Dear colleague,

The critical thickness $h$ of a coherent barrier is the thickness at which misfit stress can advance a threading dislocation and leave a line at the interface. I assume one isotropic elastic medium, an uncapped film, no lattice friction and no surface-step energy. Let $f>0$ be the magnitude of the biaxial misfit strain, $\nu$ Poisson's ratio, $\mu$ the shear modulus and $b$ the Burgers length. The angle $\beta$ lies between Burgers vector and line, $\lambda$ between Burgers vector and the in-plane normal to the line. Both are acute or right, and the vector's sign relieves the misfit.

\textbf{Balance and dimensions.} The film stress is $2\mu f(1+\nu)/(1-\nu)$. Unit advance of the arm does this stress times $hb\cos\lambda$ of work. The line energy, cut off at radii $b/e$ and $h$, sets the cost:
\begin{equation}
\frac{2\mu(1+\nu)}{1-\nu}\,f h b\cos\lambda=\frac{\mu b^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\left[\ln\frac hb+1\right].
\end{equation}
The modulus cancels, and $h/b$ depends on one group, $K=f_*/f$:
\begin{equation}
\frac hb=K\left[\ln\frac hb+1\right],\qquad f_*=\frac{g}{8\pi\cos\lambda},\quad g=\frac{1-\nu\cos^2\beta}{1+\nu}.
\end{equation}
For $h\ge b$, the ratio $(h/b)/[1+\ln(h/b)]$ rises monotonically from 1, so there is one solution for each $f\le f_*$ and none above. At fixed $K$, $h\propto b$ for small and large $b$ alike.

\textbf{Misfit.} Put $u=1+\ln(h/b)$ and $L=1+\ln K$. Then $h=bKu$ and $u=L+\ln u$. Iteration for $f\to0$, and expansion in $\varepsilon=K-1$ for $f\to f_*$, give
\begin{equation}
\frac hb\simeq K\left[L+\ln L+\frac{\ln L}{L}\right],\qquad
\frac hb\simeq1+\sqrt{2\varepsilon}+\frac{5\varepsilon}{3}.
\end{equation}
Differentiating $\ln K=u-1-\ln u$ gives the local exponent
\begin{equation}
p=-\frac{d\ln h}{d\ln f}=\frac{d\ln h}{d\ln f_*}=1+\frac1{\ln(h/b)}.
\end{equation}
I place the crossover where the logarithmic part equals the bare exponent: $p=2$, $h=eb$, $f_\times=2f_*/e$.

\textbf{Poisson's ratio and angles.} With $C=\cos^2\beta$, $\eta=\tfrac12-\nu$, $\theta=\tfrac\pi2-\beta$ and $\varphi=\tfrac\pi2-\lambda$,
\begin{equation}
\begin{array}{ll}
\nu\to0: & g\simeq1-(1+C)\nu\\
\nu\to\tfrac12: & g\simeq\tfrac{2-C}{3}+\tfrac49(1+C)\eta\\
\beta\to0: & g\simeq(1-\nu+\nu\beta^2)/(1+\nu)\\
\beta\to\tfrac\pi2: & g\simeq(1-\nu\theta^2)/(1+\nu)\\
\lambda\to0: & 1/\cos\lambda\simeq1+\lambda^2/2\\
\lambda\to\tfrac\pi2: & 1/\cos\lambda\simeq1/\varphi+\varphi/6
\end{array}
\end{equation}
The two $\nu$ lines meet at $\nu=1/5$; $g$ is midway between its $\beta$ limits at $\beta=\pi/4$; the leading $\lambda$ forms meet at $\varphi=1$. Geometry requires $\cos\lambda\le\sin\beta$, so $h$ diverges as $\beta\to0$.

\textbf{Al$_{0.3}$Ga$_{0.7}$N on $c$-plane GaN.} For $(11\bar22)$ slip with Burgers vector $\frac13[11\bar2\bar3]$, the line is along $[1\bar100]$. Hence $\beta=\pi/2$, $b=\sqrt{a^2+c^2}$ and $\cos\lambda=a/b$. I assume $a=0.32$ nm, $c=0.52$ nm and $f=\kappa x$ with $\kappa=0.024$, at composition $x=0.3$. I fix the isotropic medium by matching $C_{11}=390$ GPa and $C_{44}=105$ GPa of GaN (compiled values, Oses 2018):
\begin{equation}
\nu=\frac{C_{11}-2C_{44}}{2(C_{11}-C_{44})}=0.316.
\end{equation}
The model then gives $b=0.611$ nm, $f=0.00720$, $f_*=0.0577$ and
\begin{equation}
h=22.6\ \mathrm{nm},\qquad p=1.28.
\end{equation}
Keeping one, two and three terms of the small-misfit bracket gives 15.1, 20.6 and 22.4 nm. The crossover lies at $f_\times=0.0425$ and $h=1.66$ nm. Since $\kappa<f_\times$, every composition $0<x\le1$ in this linear model lies on the small-misfit side.

The full solution for $h$ is compared with its two limiting forms, the three-term bracket for $f\to0$ and the expansion for $f\to f_*$, as the misfit varies at fixed $b=0.611$ nm and $f_*=0.0577$. The bracket follows the full curve closely at the misfit of this alloy, where the expansion about $f_*$ is well too low. The two forms cross close to $f_\times$, where both lie somewhat below the full solution.

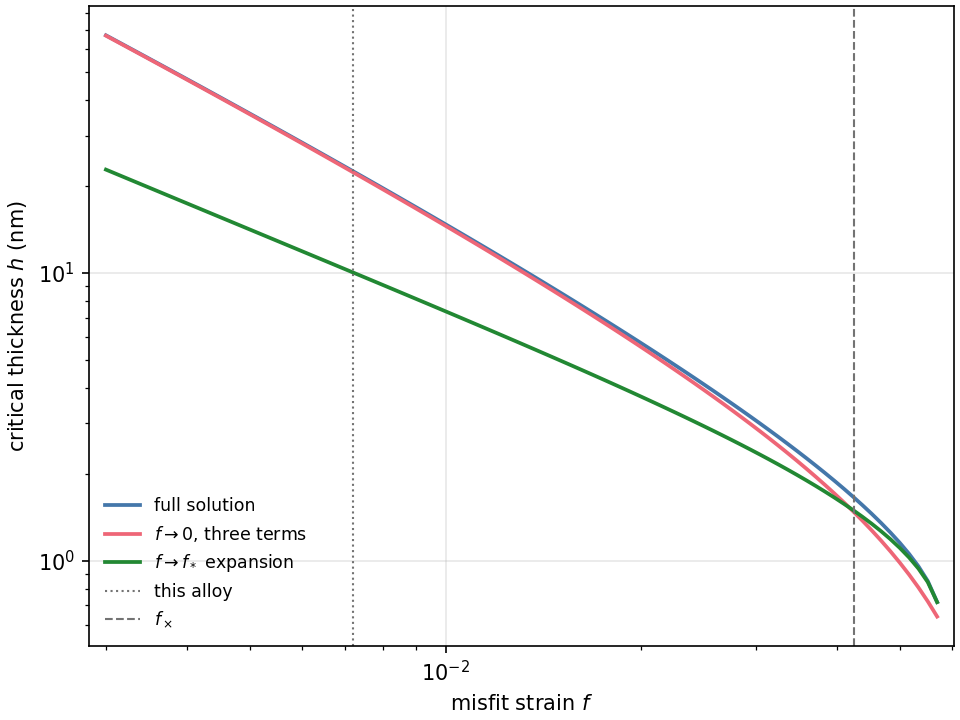

